\section*{The diagonal Born--Oppenheimer correction of a determinant and the overlap formula}

\section{Conventions and results}

Atomic units are used: lengths in bohr, energies in hartree, masses in electron masses. Nucleus $A$ has mass $M_A$ and Cartesian coordinates $R_{A\kappa}$. Brackets integrate over the electronic coordinates, spin included. Nuclear derivatives are taken at fixed electronic coordinates in a space-fixed frame, so overall translation and rotation count among the nuclear coordinates.

Let $\Phi$ be a normalised electronic state that is nondegenerate near the geometry considered and depends smoothly on it. For a product $\Phi X$ with a nuclear function $X$, and $\partial=\partial/\partial R_{A\kappa}$,
\begin{equation}
-\langle\Phi|\partial^2(\Phi X)\rangle = -\partial^2X - 2\langle\Phi|\partial\Phi\rangle\,\partial X - \langle\Phi|\partial^2\Phi\rangle X .
\end{equation}
If $\Phi$ is real, differentiating $\langle\Phi|\Phi\rangle=1$ once and twice gives $\langle\Phi|\partial\Phi\rangle=0$ and $-\langle\Phi|\partial^2\Phi\rangle=\langle\partial\Phi|\partial\Phi\rangle$. The projected nuclear kinetic energy therefore contains a potential, the diagonal Born--Oppenheimer correction (DBOC):
\begin{equation}\label{eq:dboc}
E_{\mathrm{DBOC}} = \sum_{A\kappa}\frac{g_{A\kappa}}{2M_A}, \qquad g = \langle\partial\Phi|\partial\Phi\rangle .
\end{equation}
Each term refers to one direction. From here on $q$ is the coordinate along a straight line in nuclear configuration space, $\partial=d/dq$, and derivatives are evaluated at $q=0$. Three statements about $g$ are to be proved.

\paragraph{Orbital form.} Let $\Phi$ be the normalised determinant of $N$ orthonormal spin orbitals $\phi_i$, real or complex, and let $P=\sum_i|\phi_i\rangle\langle\phi_i|$ project on the occupied space. Then
\begin{equation}\label{eq:orb}
g = \sum_i\langle\partial\phi_i|(1-P)|\partial\phi_i\rangle + \Big|\sum_i\langle\phi_i|\partial\phi_i\rangle\Big|^2 .
\end{equation}
For real orbitals the last term is zero.

\paragraph{Basis form.} Let $\Phi$ be a closed-shell determinant of real orthonormal spatial orbitals $\psi_m=\sum_\mu\chi_\mu C_{\mu m}$. The real functions $\chi_\mu(q)$ move with the nuclei, are finite in number and are linearly independent; $C$ is square. On spatial orbitals, $i,j$ label doubly occupied ones, $a,b$ virtual ones and $m,n$ both kinds. Define the response coefficients $U$ and the basis derivative overlaps by
\begin{equation}\label{eq:defs}
\begin{gathered}
\partial C = CU, \qquad B = C^{T}\beta C, \qquad G = C^{T}\gamma C,\\
\beta_{\mu\nu} = \langle\chi_\mu|\partial\chi_\nu\rangle, \qquad \gamma_{\mu\nu} = \langle\partial\chi_\mu|\partial\chi_\nu\rangle .
\end{gathered}
\end{equation}
Then
\begin{equation}\label{eq:basis}
g = 2\sum_i\Big[\sum_a (U_{ai}+B_{ai})^2 + G_{ii} - \sum_m B_{mi}^2\Big].
\end{equation}

\paragraph{Overlap form.} For any real, normalised, smooth $\Phi(q)$, determinant or not,
\begin{equation}\label{eq:fd}
g_h \equiv \frac{1-S}{2h^2} = g + O(h^2), \qquad S = \langle\Phi(-h)|\Phi(h)\rangle .
\end{equation}

\section{Route A: differentiate the wave function}

\subsection{Derivative of a determinant}

Write $\Phi[i\to f]$ for the determinant with $\phi_i$ replaced by $f$. A determinant is linear in each column, so
\begin{equation}
\partial\Phi = \sum_i\Phi[i\to\partial\phi_i].
\end{equation}
Split each orbital derivative into its occupied part and the rest:
\begin{equation}\label{eq:split}
\partial\phi_i = \sum_j\phi_j\Gamma_{ji} + \xi_i, \qquad \Gamma_{ji} = \langle\phi_j|\partial\phi_i\rangle, \qquad \xi_i = (1-P)\,\partial\phi_i .
\end{equation}
A term with $j\ne i$ repeats a column and vanishes. The term $j=i$ returns $\Gamma_{ii}\Phi$. Expand $\xi_i$ in an orthonormal basis $\{\eta_r\}$ of the orthogonal complement of the occupied space, taken in the full one-electron Hilbert space:
\begin{equation}
\partial\Phi = (\mathrm{tr}\,\Gamma)\,\Phi + \sum_{i,r}\langle\eta_r|\xi_i\rangle\,\Phi[i\to\eta_r].
\end{equation}
By the Slater--Condon rules, determinants built from different subsets of one orthonormal set are orthonormal. The squared norm is then the sum of the squared moduli of the coefficients:
\begin{equation}
g = |\mathrm{tr}\,\Gamma|^2 + \sum_{i,r}|\langle\eta_r|\xi_i\rangle|^2 = |\mathrm{tr}\,\Gamma|^2 + \sum_i\langle\xi_i|\xi_i\rangle .
\end{equation}
Since $(1-P)^2=1-P$, this is \eqref{eq:orb}. Differentiating $\langle\phi_i|\phi_j\rangle=\delta_{ij}$ gives $\Gamma+\Gamma^\dagger=0$. For real orbitals $\Gamma$ is real and antisymmetric, and its trace is zero.

\subsection{Resolution in the moving basis}

In a closed shell the two spins contribute equally, which gives a factor 2 and a sum over spatial orbitals. Both the coefficients and the basis functions depend on $q$:
\begin{equation}
\partial\psi_i = \sum_m\psi_mU_{mi} + \theta_i, \qquad \theta_i = \sum_\mu(\partial\chi_\mu)\,C_{\mu i}.
\end{equation}
By \eqref{eq:defs}, $\langle\psi_m|\theta_i\rangle=B_{mi}$ and $\langle\theta_i|\theta_i\rangle=G_{ii}$. Let $Q=\sum_m|\psi_m\rangle\langle\psi_m|$ project on the span of the basis. For each spin,
\begin{equation}
1-P = \sum_a|\psi_a\rangle\langle\psi_a| + (1-Q).
\end{equation}
The virtual orbitals pick out $\langle\psi_a|\partial\psi_i\rangle=U_{ai}+B_{ai}$. The projector $1-Q$ annihilates every $\psi_m$, which leaves
\begin{equation}
\langle\partial\psi_i|(1-Q)|\partial\psi_i\rangle = \langle\theta_i|(1-Q)|\theta_i\rangle = G_{ii} - \sum_mB_{mi}^2 .
\end{equation}
Adding the two parts gives \eqref{eq:basis}. The second part is the squared norm of the derivative outside the basis, so it is nonnegative. The occupied block $U_{ij}$ has dropped out.

\subsection{The coupled-perturbed coefficients}

Let the orbitals solve the restricted Hartree--Fock equations at each $q$. With the core Hamiltonian $H^{c}$ and Coulomb integrals $(mn|kl)$ between the densities $\psi_m\psi_n$ and $\psi_k\psi_l$, the Fock matrix is
\begin{equation}
F_{mn} = H^{c}_{mn} + \sum_j\big[2(mn|jj) - (mj|nj)\big].
\end{equation}
Stationarity means $F_{ai}(q)=0$. At $q=0$ choose canonical orbitals, $F_{mn}=\varepsilon_m\delta_{mn}$. A superscript $[q]$ denotes the derivative of a matrix element at fixed $C$. With $\Omega_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle$, the derivative of $C^T\Omega C=1$ is
\begin{equation}\label{eq:ortho}
U + U^T + \Omega^{[q]} = 0, \qquad \Omega^{[q]} = B + B^T .
\end{equation}
The derivative of $F_{ai}=0$ has contributions from the integrals, from the two outer orbitals and from the occupied orbitals inside $F$:
\begin{equation}
\begin{gathered}
F^{[q]}_{ai} + \varepsilon_aU_{ai} + \varepsilon_iU_{ia} + \sum_{mj}A_{ai,mj}U_{mj} = 0,\\
A_{ai,mj} = 4(ai|mj) - (am|ij) - (aj|im).
\end{gathered}
\end{equation}
Eliminate $U_{ia}$ with \eqref{eq:ortho}. For occupied $m=k$, $A_{ai,kj}$ is symmetric in $k$ and $j$, so $U_{kj}$ may be replaced by its symmetric part $-\Omega^{[q]}_{kj}/2$. This gives the coupled-perturbed equations
\begin{equation}\label{eq:cphf}
(\varepsilon_a-\varepsilon_i)U_{ai} + \sum_{bj}A_{ai,bj}U_{bj} = \varepsilon_i\Omega^{[q]}_{ai} - F^{[q]}_{ai} + \frac12\sum_{kj}A_{ai,kj}\Omega^{[q]}_{kj}.
\end{equation}
If the matrix on the left is nonsingular, they fix every $U_{ai}$ in \eqref{eq:basis}.

\subsection{Taylor expansion of the overlap}

Let $\Phi$ be real with four continuous derivatives, and abbreviate $\langle k,l\rangle=\langle\partial^k\Phi|\partial^l\Phi\rangle$. Write $\Phi(\pm h)=\Phi_{\mathrm{ev}}\pm\Phi_{\mathrm{od}}$, with
\begin{equation}
\Phi_{\mathrm{ev}} = \Phi + \frac{h^2}{2}\partial^2\Phi + \frac{h^4}{24}\partial^4\Phi + o(h^4), \qquad
\Phi_{\mathrm{od}} = h\,\partial\Phi + \frac{h^3}{6}\partial^3\Phi + o(h^4).
\end{equation}
The cross terms cancel for real functions, so $S=\|\Phi_{\mathrm{ev}}\|^2-\|\Phi_{\mathrm{od}}\|^2$, or
\begin{equation}
S = 1 + h^2\big[\langle0,2\rangle - \langle1,1\rangle\big] + h^4\Big[\frac{\langle2,2\rangle}{4} + \frac{\langle0,4\rangle}{12} - \frac{\langle1,3\rangle}{3}\Big] + o(h^4).
\end{equation}
The second and fourth derivatives of the normalisation condition are
\begin{equation}
\langle0,2\rangle + \langle1,1\rangle = 0, \qquad \langle0,4\rangle + 4\langle1,3\rangle + 3\langle2,2\rangle = 0 .
\end{equation}
Substitution gives $S=1-2gh^2-\frac23\langle1,3\rangle h^4+o(h^4)$. Hence
\begin{equation}\label{eq:err}
g_h = g + \frac{h^2}{3}\langle\partial\Phi|\partial^3\Phi\rangle + o(h^2),
\end{equation}
which is \eqref{eq:fd} with its leading error. The combination $(4g_{h/2}-g_h)/3$ cancels the $h^2$ term.

\section{Route B: start from finite overlaps}

This route takes the overlap of two displaced states as the primary object and obtains $g$ as a limit. Superscripts $\pm$ mean evaluation at $q=\pm h$.

\subsection{The overlap measures a chord}

For two unit vectors, $\|\Phi^+-\Phi^-\|^2=2-2\,\mathrm{Re}\,S$. At every step size, therefore,
\begin{equation}\label{eq:chord}
\frac{1-\mathrm{Re}\,S}{2h^2} = \|D_h\|^2, \qquad D_h = \frac{\Phi^+-\Phi^-}{2h}.
\end{equation}
If $\Phi$ is differentiable in norm, $D_h\to\partial\Phi$ and the left side tends to $g$. If it has three continuous derivatives, repeated integration by parts gives
\begin{equation}
D_h - \partial\Phi(0) = \frac{1}{4h}\int_0^h(h-u)^2\big[\partial^3\Phi(u) + \partial^3\Phi(-u)\big]\,du .
\end{equation}
Let $L$ be the maximum of $\|\partial^3\Phi\|$ on $[-h,h]$. The norm of the right side is at most $Lh^2/6$. Square $D_h$ and apply the Cauchy--Schwarz inequality to the cross term. For a real state,
\begin{equation}\label{eq:bound}
|g_h-g| \le \frac{\sqrt g\,L}{3}\,h^2 + \Big(\frac{Lh^2}{6}\Big)^2 .
\end{equation}
This proves \eqref{eq:fd}, with a bound valid at finite $h$. By \eqref{eq:chord}, $g_h$ is nonnegative.

\subsection{Overlap of two determinants}

Define the $N\times N$ matrix $O_{ij}=\langle\phi_i^-|\phi_j^+\rangle$. Expand both determinants over permutations $\sigma$ and $\tau$:
\begin{equation}\label{eq:det}
S = \frac{1}{N!}\sum_{\sigma,\tau}\mathrm{sgn}\,\sigma\;\mathrm{sgn}\,\tau\prod_{k=1}^N O_{\sigma(k)\tau(k)} = \det O .
\end{equation}
The last step holds because, for each $\sigma$, the sum over $\tau$ gives $\mathrm{sgn}\,\sigma\,\det O$. Next, $(O^\dagger O)_{ij}=\langle\phi_i^+|P^-|\phi_j^+\rangle$. The orbitals at $+h$ are orthonormal, so $O^\dagger O=1-W$ with $W_{ij}=\langle\phi_i^+|(1-P^-)|\phi_j^+\rangle$. Since $1-P^-$ annihilates the orbitals at $-h$, these may be subtracted on both sides:
\begin{equation}\label{eq:W}
|S|^2 = \det(1-W), \qquad W_{ij} = \langle\phi_i^+-\phi_i^-|(1-P^-)|\phi_j^+-\phi_j^-\rangle .
\end{equation}
Now let $h\to0$. Then $\phi_i^+-\phi_i^-=2h\,\partial\phi_i+o(h)$ and $P^-\to P$, so that
\begin{equation}
W = 4h^2K + o(h^2), \qquad K_{ij} = \langle\partial\phi_i|(1-P)|\partial\phi_j\rangle .
\end{equation}
The term of $\det(1-W)$ linear in $W$ is $-\mathrm{tr}\,W$. Thus
\begin{equation}\label{eq:mod}
|S|^2 = 1 - 4h^2\,\mathrm{tr}\,K + o(h^2).
\end{equation}
For real orbitals $S$ is real and tends to 1. Then $1-S=(1-S^2)/(1+S)=2h^2\,\mathrm{tr}\,K+o(h^2)$, and \eqref{eq:chord} gives $g=\mathrm{tr}\,K$.

For complex orbitals the phase of $S$ is needed too. Orthonormality at every $q$ gives $O_{ij}=\delta_{ij}+2h\langle\phi_i|\partial\phi_j\rangle+o(h)$, with purely imaginary diagonal corrections. By \eqref{eq:det},
\begin{equation}
(\mathrm{Im}\,S)^2 = 4h^2\Big|\sum_i\langle\phi_i|\partial\phi_i\rangle\Big|^2 + o(h^2).
\end{equation}
Insert this and \eqref{eq:mod} in $1-(\mathrm{Re}\,S)^2=1-|S|^2+(\mathrm{Im}\,S)^2$. Divide by $2h^2(1+\mathrm{Re}\,S)$ and take the limit with \eqref{eq:chord}. The result is \eqref{eq:orb}: its first term comes from the modulus of the overlap, its second from the phase.

\subsection{Basis form from a two-geometry overlap}

Let the two geometries vary independently: $\mathcal S(q,q')=\langle\Phi(q)|\Phi(q')\rangle$. The squared chord is a mixed central difference,
\begin{equation}
\|D_h\|^2 = \frac{\mathcal S(h,h) - \mathcal S(h,-h) - \mathcal S(-h,h) + \mathcal S(-h,-h)}{4h^2},
\end{equation}
so $g=\partial_q\partial_{q'}\mathcal S$ at the origin. For a real state $\mathcal S$ has its maximum value 1 there, and its first derivatives vanish. Hence $g=\partial_q\partial_{q'}\ln\mathcal S$ as well.

For a closed shell the spin-orbital overlap matrix consists of two equal blocks. By \eqref{eq:det}, $\mathcal S=(\det Y_{\mathrm{occ}})^2$, where $Y_{\mathrm{occ}}$ is the occupied block of
\begin{equation}
Y(q,q') = C(q)^T\,\Omega(q,q')\,C(q'), \qquad \Omega_{\mu\nu}(q,q') = \langle\chi_\mu(q)|\chi_\nu(q')\rangle .
\end{equation}
At the origin $Y=1$, $\partial_{q'}\Omega=\beta$, $\partial_q\Omega=\beta^T$ and $\partial_q\partial_{q'}\Omega=\gamma$. With $Z=U+B$, the product rule gives
\begin{equation}
\begin{gathered}
\partial_{q'}Y = Z, \qquad \partial_qY = Z^T,\\
\partial_q\partial_{q'}Y = U^TU + U^TB + B^TU + G = Z^TZ + G - B^TB .
\end{gathered}
\end{equation}
Jacobi's formula, $\partial\ln\det Y=\mathrm{tr}(Y^{-1}\partial Y)$, applied to the occupied block and differentiated once more, yields
\begin{equation}
\begin{aligned}
g &= 2\,\mathrm{tr}\big[\partial_q\partial_{q'}Y_{\mathrm{occ}} - (\partial_qY_{\mathrm{occ}})(\partial_{q'}Y_{\mathrm{occ}})\big]\\
&= 2\sum_i\Big[\sum_mZ_{mi}^2 + G_{ii} - \sum_mB_{mi}^2 - \sum_jZ_{ji}^2\Big].
\end{aligned}
\end{equation}
The last sum removes the occupied rows from the first. The virtual rows remain, and \eqref{eq:basis} follows.

\section{Both routes for equilateral H$_3^+$}

\subsection{Model}

Place three protons at $\mathbf R_\mu=R\,\mathbf n_\mu/\sqrt3$, where $\mathbf n_\mu=(n_x,n_y,0)$ is the unit vector at angle $2\pi(\mu-1)/3$ from the $x$ axis. Each carries one normalised Gaussian $\chi_\mu\propto\exp(-\alpha|\mathbf r-\mathbf R_\mu|^2)$. The side $R=1.7$ bohr and the exponent $\alpha=0.5$ bohr$^{-2}$ are assumed parameters. All numbers below belong to this restricted Hartree--Fock model.

Let $\mathbf R_{\mu\nu}=\mathbf R_\mu-\mathbf R_\nu$, and let $\mathbf m_{\mu\nu}$ be the midpoint of the two centres. The Gaussian product theorem gives
\begin{equation}\label{eq:ints}
\begin{aligned}
\Omega_{\mu\nu} &= \exp(-\alpha R_{\mu\nu}^2/2),\\
H^c_{\mu\nu} &= \Omega_{\mu\nu}\Big[\frac\alpha2(3-\alpha R_{\mu\nu}^2) - \sum_Af_{2\alpha}(|\mathbf m_{\mu\nu}-\mathbf R_A|)\Big],\\
(\mu\nu|\rho\sigma) &= \Omega_{\mu\nu}\Omega_{\rho\sigma}\,f_\alpha(|\mathbf m_{\mu\nu}-\mathbf m_{\rho\sigma}|),
\end{aligned}
\end{equation}
where $f_\zeta(x)=\mathrm{erf}(\sqrt\zeta\,x)/x$ and $f_\zeta(0)=2\sqrt{\zeta/\pi}$. A direction is a displacement $\mathbf R_\mu\to\mathbf R_\mu+q\,\mathbf d_\mu$ with $\sum_\mu|\mathbf d_\mu|^2=1$. Differentiating the overlap with respect to the ket centre, and then the bra centre, gives
\begin{equation}\label{eq:bg}
\begin{aligned}
\beta_{\mu\nu} &= \alpha\,(\mathbf d_\nu\cdot\mathbf R_{\mu\nu})\,\Omega_{\mu\nu},\\
\gamma_{\mu\nu} &= \big[\alpha\,\mathbf d_\mu\cdot\mathbf d_\nu - \alpha^2(\mathbf d_\mu\cdot\mathbf R_{\mu\nu})(\mathbf d_\nu\cdot\mathbf R_{\mu\nu})\big]\Omega_{\mu\nu}.
\end{aligned}
\end{equation}
Put $\lambda=\alpha R^2$ and $s=e^{-\lambda/2}=0.4855$. The $D_{3h}$ symmetry fixes the occupied $a_1'$ orbital and the virtual $e'$ pair:
\begin{equation}
\psi_o = c_o(\chi_1+\chi_2+\chi_3), \qquad \psi_v = c_v(2\chi_1-\chi_2-\chi_3), \qquad \psi_w \propto \chi_2-\chi_3,
\end{equation}
with $c_o^{-2}=3(1+2s)$ and $c_v^{-2}=6(1-s)$.

\subsection{Route A: analytic values}

The quantity $g$ is a quadratic form in the $\mathbf d_\mu$. For equal masses \eqref{eq:dboc} is proportional to its trace, so any nine orthonormal directions may be used. Take those of the table below, together with the partners $\sqrt3\,\mathbf d_\mu=(0,1,0)$, $(0,0,\sqrt2\,n_y)$ and $(n_y,n_x,0)$ of the rows of weight 2. The form is invariant under $D_{3h}$, so partners have equal $g$.

Summing \eqref{eq:bg} over the centres gives
\begin{equation}
\begin{gathered}
G_{oo} = \alpha c_o^2\Big[1 + s\Big(\Big|\sum_\mu\mathbf d_\mu\Big|^2-1\Big) - \alpha s\Lambda\Big],\\
\Lambda = \sum_{\mu\ne\nu}(\mathbf d_\mu\cdot\mathbf R_{\mu\nu})(\mathbf d_\nu\cdot\mathbf R_{\mu\nu}), \qquad
B_{oo} = -\alpha sRc_o^2\sum_{\mu<\nu}\partial R_{\mu\nu}.
\end{gathered}
\end{equation}
For breathing $B_{oo}=-\alpha sR/(1+2s)$. The other directions keep the perimeter to first order and have $B_{oo}=0$.

Translations and rotations leave all distances, hence all integrals \eqref{eq:ints}, unchanged to first order. Breathing keeps the symmetry that fixes the coefficient ratios. In these directions $U_{vo}=U_{wo}=0$, and \eqref{eq:basis} reduces to $g=2(G_{oo}-B_{oo}^2)$.

The $e'$ distortion keeps the mirror $y\to-y$, so $U_{wo}=0$. Its nonzero derivative overlaps are $\beta_{23}=\beta_{32}=-\beta_{21}=-\beta_{31}=\alpha sR/2$. Every row of $\beta$ sums to zero, so $B_{mo}=0$ for all $m$, and $g=2(U_{vo}^2+G_{oo})$. The column sums give $\Omega^{[q]}_{vo}=B_{ov}=-3\alpha sRc_oc_v$, while $\Omega^{[q]}_{oo}=0$. Equation \eqref{eq:cphf} becomes
\begin{equation}\label{eq:U}
U_{vo} = \frac{\varepsilon_o\Omega^{[q]}_{vo} - F^{[q]}_{vo}}{\varepsilon_v - \varepsilon_o + 3(vo|vo) - (vv|oo)} .
\end{equation}
Here $F^{[q]}_{vo}$ is the derivative of $H^c_{vo}+(vo|oo)$ at fixed coefficients. In atomic units, \eqref{eq:ints} gives
\begin{equation}
\begin{aligned}
\varepsilon_o &= -1.1288, & \varepsilon_v &= 0.0239,\\
(vo|vo) &= 0.1337, & (vv|oo) &= 0.5906,\\
\Omega^{[q]}_{vo} &= -0.2898, & F^{[q]}_{vo} &= 0.4377.
\end{aligned}
\end{equation}
The denominator of \eqref{eq:U} is positive, $0.9631$ hartree, and $U_{vo}=-0.1148$ bohr$^{-1}$.

\begin{center}
\begin{tabular}{llcclc}
\hline
direction & $\sqrt3\,\mathbf d_\mu$ & weight & $\Lambda/R^2$ & $3g/(2\alpha)$ & $g$ (bohr$^{-2}$)\\
\hline
translation $z$ & $(0,0,1)$ & 1 & $0$ & $1$ & 0.33333\\
translation $x$ & $(1,0,0)$ & 2 & $1$ & $1-\frac{\lambda s}{1+2s}$ & 0.21468\\
tilt & $(0,0,\sqrt2\,n_x)$ & 2 & $0$ & $\frac{1-s}{1+2s}$ & 0.08700\\
rotation about $z$ & $(-n_y,n_x,0)$ & 1 & $\frac12$ & $\frac{1-s-\lambda s/2}{1+2s}$ & 0.02768\\
breathing & $(n_x,n_y,0)$ & 1 & $-\frac32$ & $\frac{1-s}{1+2s}+\frac{3\lambda s}{2(1+2s)^2}$ & 0.17730\\
$e'$ distortion & $(n_x,-n_y,0)$ & 2 & $-\frac12$ & $\frac{1-s+\lambda s/2}{1+2s}+\frac{3U_{vo}^2}{\alpha}$ & 0.17270\\
\hline
\end{tabular}
\end{center}

The weighted sum is $1.487$ bohr$^{-2}$. With the proton mass $M=1836.15$, the model has
\begin{equation}
E_{\mathrm{DBOC}} = 404.9\ \mu\text{hartree},
\end{equation}
or $88.9$ cm$^{-1}$ as a wavenumber. The response term $2U_{vo}^2/M$ contributes $3.2$ cm$^{-1}$. The three translations contribute $45.6$ cm$^{-1}$. Their share equals $T_e/(3M)$, where $T_e=3\alpha-2\alpha\lambda s/(1+2s)$ is the electronic kinetic energy obtained from \eqref{eq:ints}.

The six values of $g$ draw together near $2\alpha/3$ when the triangle grows and the Gaussians cease to overlap. The figure shows each entry of the table as a function of the side $R$ at fixed $\alpha=0.5$ bohr$^{-2}$, with the value $R=1.7$ bohr used above marked. In a small triangle only the translations keep a large $g$, since rotations and vibrations then hardly change the occupied orbital.

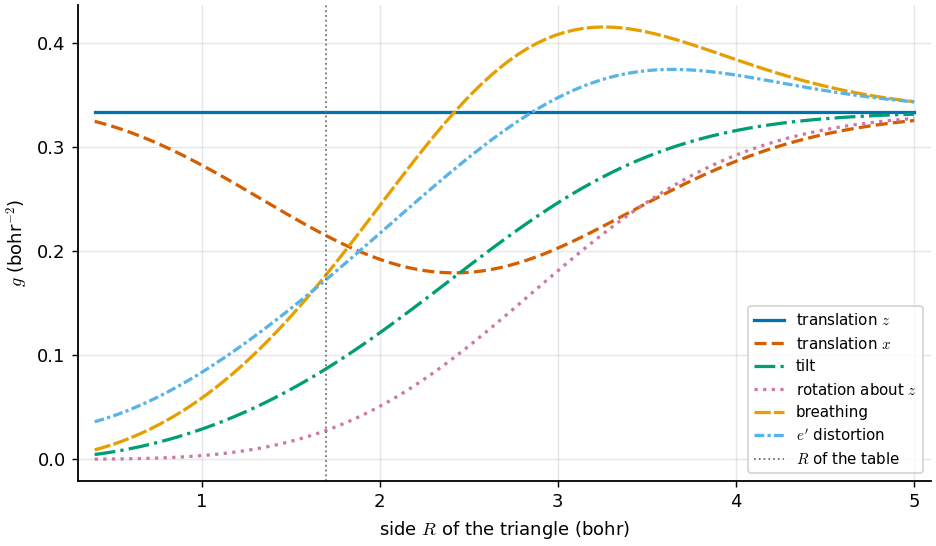

\subsection{Route B: two displaced solutions}

Along the $e'$ distortion write the occupied orbital as
\begin{equation}
\psi = \frac{t\chi_1+\chi_2+\chi_3}{\sqrt{\mathcal N}}, \qquad \mathcal N = t^2 + 4t\,\Omega_{12} + 2 + 2\Omega_{23}.
\end{equation}
At $q=\pm h$ minimise the electronic energy $2\langle\psi|H^c|\psi\rangle+(\psi\psi|\psi\psi)$ over $t$, on the branch through $t=1$; call the minimisers $t_\pm$. The overlaps between Gaussians of the two geometries give
\begin{equation}
\langle\psi^-|\psi^+\rangle = \frac{(t_-t_++2)\,e^{-2\alpha h^2/3} + 2s\,e^{-\alpha h^2/6}\big(t_-e^{\alpha Rh/2} + t_+e^{-\alpha Rh/2} + 1\big)}{\sqrt{\mathcal N_-\mathcal N_+}},
\end{equation}
and $S=\langle\psi^-|\psi^+\rangle^2$. In atomic units:

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ & $t_-$ & $t_+$ & $g_h$ & $(g_h-g)/h^2$\\
\hline
0.2 & 1.09920 & 0.90698 & 0.170414 & $-0.0571$\\
0.1 & 1.04853 & 0.95299 & 0.172125 & $-0.0572$\\
0.05 & 1.02404 & 0.97634 & 0.172554 & $-0.0572$\\
\hline
\end{tabular}
\end{center}

The last column estimates the coefficient of $h^2$ in \eqref{eq:err}. Cancelling that term between the last two rows gives $0.17270$ bohr$^{-2}$, against $0.17270$ bohr$^{-2}$ from route A.

\subsection{A direction with a cross term}

Move proton 1 alone along $x$. This direction is the sum of the $x$ translation, the breathing and the $e'$ distortion, divided by $\sqrt3$. By the linearity of \eqref{eq:cphf}, its response coefficient is $U_{vo}/\sqrt3$, with $U_{vo}$ from \eqref{eq:U}. Equation \eqref{eq:bg} gives $G_{oo}=\alpha c_o^2$, $B_{oo}=-\sqrt3\,\alpha sRc_o^2$ and $B_{vo}=\sqrt3\,\alpha sRc_oc_v$. Response and basis motion now interfere:
\begin{equation}
g = 2\Big[\Big(\frac{U_{vo}}{\sqrt3}+B_{vo}\Big)^2 + G_{oo} - B_{oo}^2 - B_{vo}^2\Big] = 0.10431\ \text{bohr}^{-2}.
\end{equation}
Minimising over $t$ at the two displaced geometries, with $h=0.002$ bohr, gives $g_h=0.10431$ bohr$^{-2}$.

\section{What each route assumes}

\paragraph{Both routes.} The state is normalised at every $q$ and follows one smooth branch. The orbitals of a determinant are orthonormal at every $q$ and differentiable in norm. Reality of $\Phi$ is used to identify \eqref{eq:dboc} as the whole diagonal addition to the nuclear equation. The basis form further needs real orbitals, a closed shell and a linearly independent basis. Neither route uses the electronic Schr\"odinger equation, so \eqref{eq:orb}, \eqref{eq:basis} and \eqref{eq:fd} give the $g$ of whichever function is inserted.

\paragraph{Route A.} The orbital form rests on the product rule and the orthonormality of singly substituted determinants. Stationarity of the energy enters at one point, the determination of $U_{ai}$ by \eqref{eq:cphf}. That step needs smooth integrals and a nonsingular response matrix; by the implicit function theorem the Hartree--Fock solution then continues smoothly from $q=0$. The orbitals need to be canonical at $q=0$ but not at neighbouring geometries, so no difference of two virtual energies is divided by. The degenerate $e'$ pair is therefore admissible. The error term \eqref{eq:err} was derived for a real state with four continuous derivatives.

\paragraph{Route B.} The identities \eqref{eq:chord}, \eqref{eq:det} and \eqref{eq:W} hold at finite $h$ without differentiability. One derivative gives the limit $g$, and three continuous derivatives give the bound \eqref{eq:bound}. Evaluating $g_h$ needs the states at two geometries and the overlaps between their two basis sets, and no response equation. An error $\delta S$ in the overlap changes $g_h$ by $-\delta S/(2h^2)$, so $g_h\to g$ requires $\delta S=o(h^2)$.

The two real states must carry the signs of one continuous branch. Reversing one sign turns $g_h$ into $(1+S)/(2h^2)$, which diverges as $h^{-2}$. On a continuous branch $S>0$ for small $h$, so using $|S|$ removes this dependence. Independent unitary mixings $V_\pm$ of the occupied orbitals change $O$ into $V_-^\dagger OV_+$ and leave $|\det O|$ unchanged; the orbitals of the two geometries need not be matched one by one. For complex orbitals, \eqref{eq:mod} shows that $(1-|S|)/(2h^2)$ tends to the first term of \eqref{eq:orb}, which is thus independent of the phase chosen for $\Phi(q)$.